# Stress theorem for H₂ along and across the bond

## Statement

Let electrons have the nondegenerate ground state $\Psi$ with point nuclei clamped. A symmetric strain $e$ moves the nuclei to $(1+e)\mathbf R$. With $E(e)$ the ground-state energy and $V$ the reference volume,

$$V\sigma_{ab}=\frac{\partial E}{\partial e_{ab}}=-\sum_i\frac{\langle p_{ia}p_{ib}\rangle}{m}+\sum_j\Big\langle r_{jb}\frac{\partial U}{\partial r_{ja}}\Big\rangle ,$$

taken at $e=0$. Here $i$ runs over electrons, $j$ over electrons and nuclei, and $U$ is the full Coulomb energy. Tension is positive.

For an isolated H₂ molecule with nuclei at $z=\pm R/2$ and energy $E(R)$,

$$V\sigma_{zz}=R\,E'(R),\qquad V\sigma_{xx}=V\sigma_{yy}=0,\qquad T=-E-R\,E'(R),$$

where $T$ is the electronic kinetic energy.

## Question

The nuclei sit at the energy minimum $R_0$. The separation is then changed by the fraction $\eta=(R-R_0)/R_0$. How do the stresses and $T$ respond for $\eta=\pm$5% and $\pm$10%?

## Answer by reasoning

Near the minimum $E'\approx k(R-R_0)$ with $k=E''(R_0)>0$. To first order in $\eta$,

$$V\sigma_{zz}\approx kR_0^2\,\eta,\qquad \Delta T\approx-kR_0^2\,\eta .$$

Stretching puts the bond under tension and lowers $T$; shortening does the reverse. The stress across the bond stays zero.

## Answer by calculation

Take the model curve $E=E_0+D\,(1-e^{-\beta(R-R_0)})^2$ with assumed parameters $D=$ 4.5 eV, $\beta=$ 2 Å⁻¹ and $R_0=$ 0.75 Å. Then $k=2D\beta^2$, $kR_0^2=$ 20.2 eV, and

$$V\sigma_{zz}=2D\beta R\,(1-e^{-\beta(R-R_0)})\,e^{-\beta(R-R_0)},$$

$$\Delta T=-D\,(1-e^{-\beta(R-R_0)})^2-V\sigma_{zz}.$$

| $\eta$ | $kR_0^2\eta$ (eV) | $V\sigma_{zz}$ (eV) | $V\sigma_{xx}$ (eV) | $\Delta T$ (eV) |
|---|---|---|---|---|
| −10% | −2.02 | −2.28 | 0 | 2.17 |
| −5% | −1.01 | −1.08 | 0 | 1.05 |
| +5% | 1.01 | 0.950 | 0 | −0.974 |
| +10% | 2.02 | 1.78 | 0 | −1.87 |

The signs agree with the reasoning. Shortening gives the larger stress magnitude because, to second order,

$$V\sigma_{zz}=kR_0^2\,\eta\,\big[1+(1-\tfrac32\beta R_0)\,\eta\big],$$

and $\tfrac32\beta R_0>1$ in this model.

$\eta$ runs from −20% to +20% in the plot of $V\sigma_{zz}$, $\Delta T$ and their first-order lines, with $D=$ 4.5 eV, $\beta=$ 2 Å⁻¹ and $R_0=$ 0.75 Å held fixed. Each curve touches its line at $\eta=0$; away from it, $V\sigma_{zz}$ falls below its line and $\Delta T$ rises above its own, on both sides. The stress across the bond stays at zero throughout.

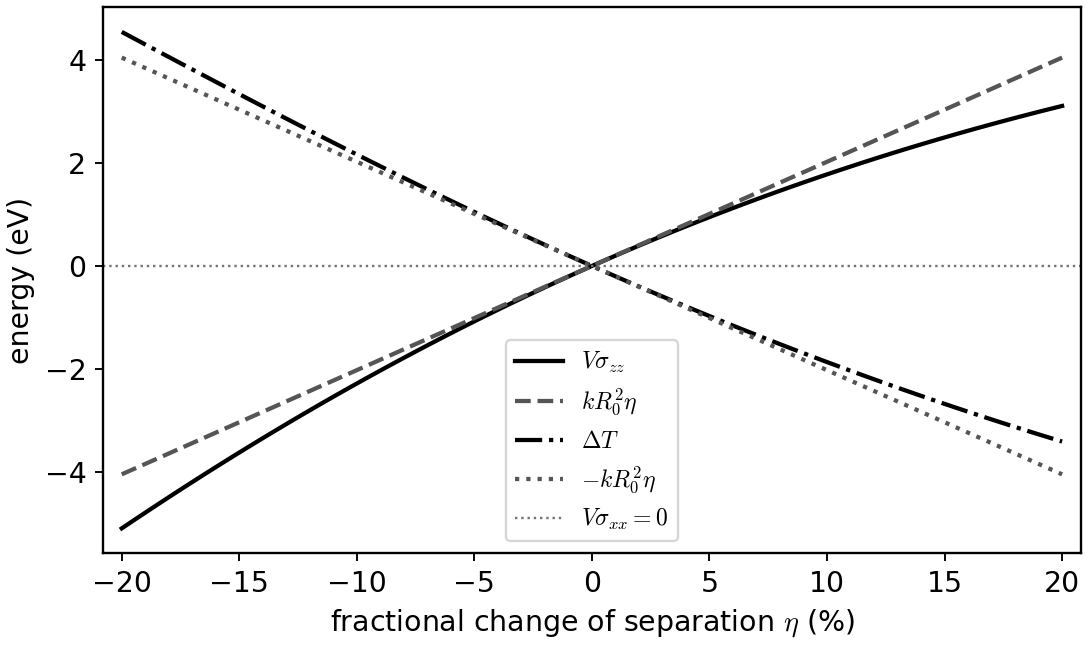

## Proof

**Theorem.** For $N$ electrons, use the normalised trial state $\Psi_e(\mathbf r)=\det(1+e)^{-N/2}\,\Psi((1+e)^{-1}\mathbf r)$ with the strained nuclei. Changing variables gives its energy

$$W(e)=\sum_i\frac{\langle \mathbf p_i\cdot(1+e)^{-2}\mathbf p_i\rangle}{2m}+\langle U((1+e)\mathbf r)\rangle ,$$

where $\mathbf r$ in $U$ includes the nuclei. By the variational principle $W(e)\ge E(e)$, with equality at $e=0$. Hence $W-E$ has a minimum there, and the two slopes agree. Since $(1+e)^{-2}=1-2e$ to first order, the slope of $W$ is the stated right-hand side, which needs $\Psi$ at zero strain alone.

**Components.** The strain $e_{zz}$ changes $R$ to $R(1+e_{zz})$, so the slope is $R\,E'(R)$. The strain $e_{xx}$ leaves both nuclei in place, so the slope is zero. The electrons' kinetic term across the bond is therefore balanced by the potential term at every $R$.

**Trace.** $U$ is homogeneous of degree $-1$, so Euler's theorem gives $\sum_j\mathbf r_j\cdot\nabla_jU=-U$ and

$$-2T-\langle U\rangle=R\,E'(R).$$

With $P=-\tfrac13\operatorname{tr}\sigma$ this is the virial theorem $3PV=2T+\langle U\rangle$. Inserting $\langle U\rangle=E-T$ gives $T=-E-R\,E'$. Its derivative at $R_0$, where $E'=0$, is $-kR_0$, which yields the first-order $\Delta T$.